**Band mass of a quantum well from its quasiparticle mass**

**Problem.** A model quantum well of the InGaAs kind holds one isotropic parabolic subband with spin degeneracy 2. The following values are made for this exercise and rounded as data are:

sheet density n = (3.90 × 10¹¹ ± 0.05 × 10¹¹) cm⁻²
quasiparticle mass m*/m_e = 0.0389 ± 0.0004

The background permittivity is an assumed ε = 14 ± 0.5. The errors are independent standard deviations. Find the band mass m_b and the density parameter r_s, with their errors.

**Model.** The temperature is zero, the layer has no thickness, and the self-energy is statically screened exchange. In SI units,

Σ(k) = −∫_{k'<k_F} d²k'/(2π)² W(|k − k'|), W(q) = e²/[2ε₀ε(q + q_TF)] for q ≤ 2k_F.

Here q_TF = 2/a_B, with a_B = 4πε₀εħ²/(m_b e²). This form of W follows from the static two-dimensional Lindhard function, which is constant up to 2k_F. With r_s = 1/(a_B√(πn)) and k_F = √(2πn), one has k_F a_B = √2/r_s and κ ≡ q_TF/k_F = √2 r_s.

**Slope at the Fermi surface.** In ∇Σ the derivative is moved from W to the occupation step. This leaves an integral over the Fermi circle, on which q = 2k_F sin(θ/2):

dΣ/dk at k_F = (k_F/4π²) ∫₀^{2π} dθ cos θ W(2k_F sin(θ/2)).

Since Σ does not depend on frequency, m_b/m* = 1 + (m_b/ħ²k_F) dΣ/dk. Hence

m*/m_b = 1/(1 + λ), λ(r_s) = r_s J(κ)/(2√2 π),
J(κ) = ∫₀^{2π} dθ cos θ/[2 sin(θ/2) + κ].

For κ < 2, polynomial division and an elementary integral give

J = −4 + πκ + (4 − 2κ²) arcosh(2/κ)/√(4 − κ²).

**High-density limit.** As κ → 0, J → 2 ln(4/κ) − 4. In this model, therefore,

m*/m_b = 1 + (r_s/√2π)[ln r_s + 2 − ln(2√2)] + …,

whose leading logarithm is (r_s/√2π) ln r_s.

**Existence and uniqueness of the solution.** The unknown m_b also enters r_s. Define a quantity that the data fix directly:

r* = m* e²/[4πε₀εħ²√(πn)] = r_s m*/m_b.

The inverse problem becomes one equation,

r* = r_s/[1 + λ(r_s)].

Let w(θ) be a positive power of 1/[2 sin(θ/2) + κ]. Because cos θ integrates to zero, ∫cos θ w dθ = ∫cos θ [w(θ) − w(π/2)] dθ. Both factors are positive where sin(θ/2) < 1/√2 and negative where it is larger, so the integral is positive. Two consequences follow.

1. J > 0, so λ > 0 and m* < m_b. Also J < 2π/κ, so λ < 1/2.
2. λ − r_s λ' = (r_s²/2π) ∫₀^{2π} dθ cos θ/[2 sin(θ/2) + κ]² > 0. The derivative of r_s/(1 + λ) is (1 + λ − r_s λ')/(1 + λ)², which is then positive.

The right-hand side of the equation thus rises steadily from zero, and since λ < 1/2 it rises without bound. Each r* > 0 has one solution.

**Solution.** The data give r* = 0.4744. The root and the masses are

r_s = 0.500, λ = 0.0533, m*/m_b = 0.949, m_b = m*(1 + λ) = 0.0410 m_e.

At this r_s the leading logarithm alone would give m*/m_b = 0.922. With the constant term added, the expansion gives 1.03, which lies above 1 and contradicts λ > 0. The inversion therefore uses the closed form of J.

The plot below shows m*/m_b against r_s from the closed form and from the two truncated expansions, with the solution r_s = 0.500 marked; in this model the ratio depends on r_s alone. At the solution the leading logarithm lies below the closed form, while the expansion with the constant term has already risen above 1. The closed form itself is nearly flat there, close to its shallow minimum.

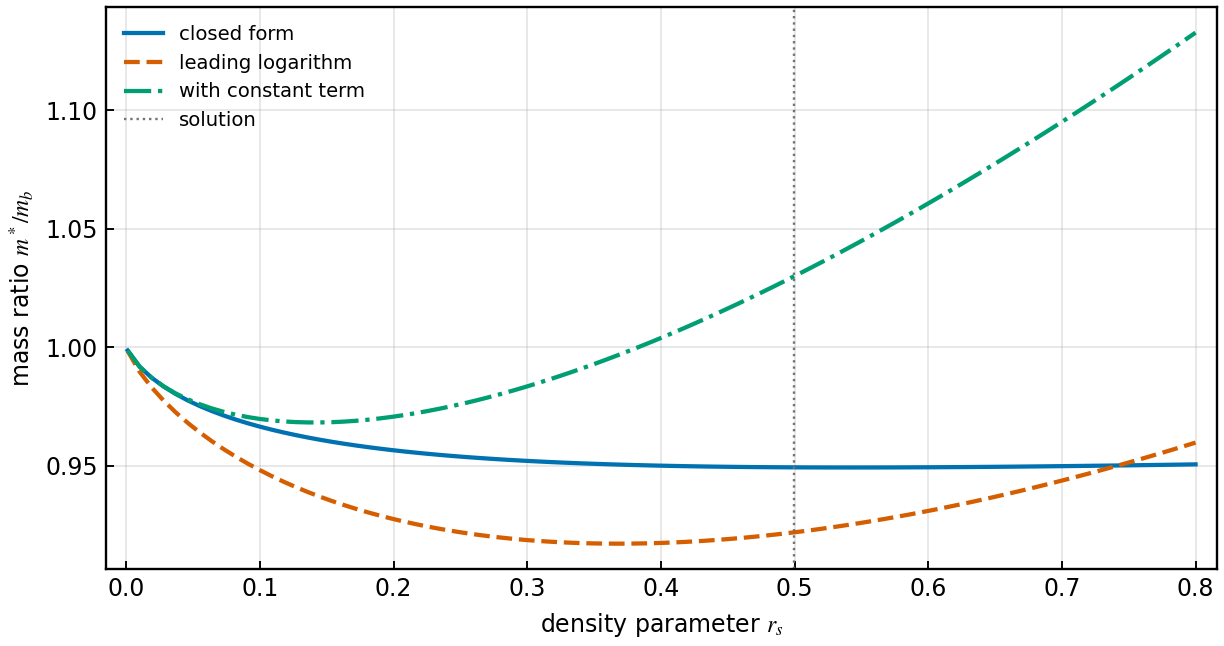

**Errors.** Let s = d ln(1 + λ)/d ln r_s = r_s λ'/(1 + λ). Differentiating the equation for r* gives

d ln r_s = [d ln m* − ½ d ln n − d ln ε]/(1 − s).

Inserting this in d ln m_b = d ln m* + s d ln r_s gives

d ln m_b = [d ln m* − s(½ d ln n + d ln ε)]/(1 − s).

For independent errors the squares add:

(σ_r/r_s)² = [(σ_m/m*)² + ¼(σ_n/n)² + (σ_ε/ε)²]/(1 − s)²
(σ_b/m_b)² = [(σ_m/m*)² + s²(¼(σ_n/n)² + (σ_ε/ε)²)]/(1 − s)²

Here s = 0.0014, because λ has a stationary point at r_s = 0.542, close to the solution. The results are

**m_b = (0.0410 ± 4.2 × 10⁻⁴) m_e, r_s = 0.500 ± 0.019.**

The density and permittivity errors together contribute less than 1/100 of what the mass error contributes to σ_b. In σ_r the permittivity term is the largest.

The same small s makes the opposite inference ill-conditioned. If m*/m_b were the datum and r_s the unknown, then d ln r_s = −(1/s) d ln(m*/m_b), and an infinitesimal relative error in the ratio would be multiplied by 690. For a finite change, lowering r_s by one fifth raises the ratio by 0.075 percent, which is less than the relative error of m*. The data at this density therefore determine the band mass well, given ε, whereas the mass ratio alone would determine the interaction strength poorly.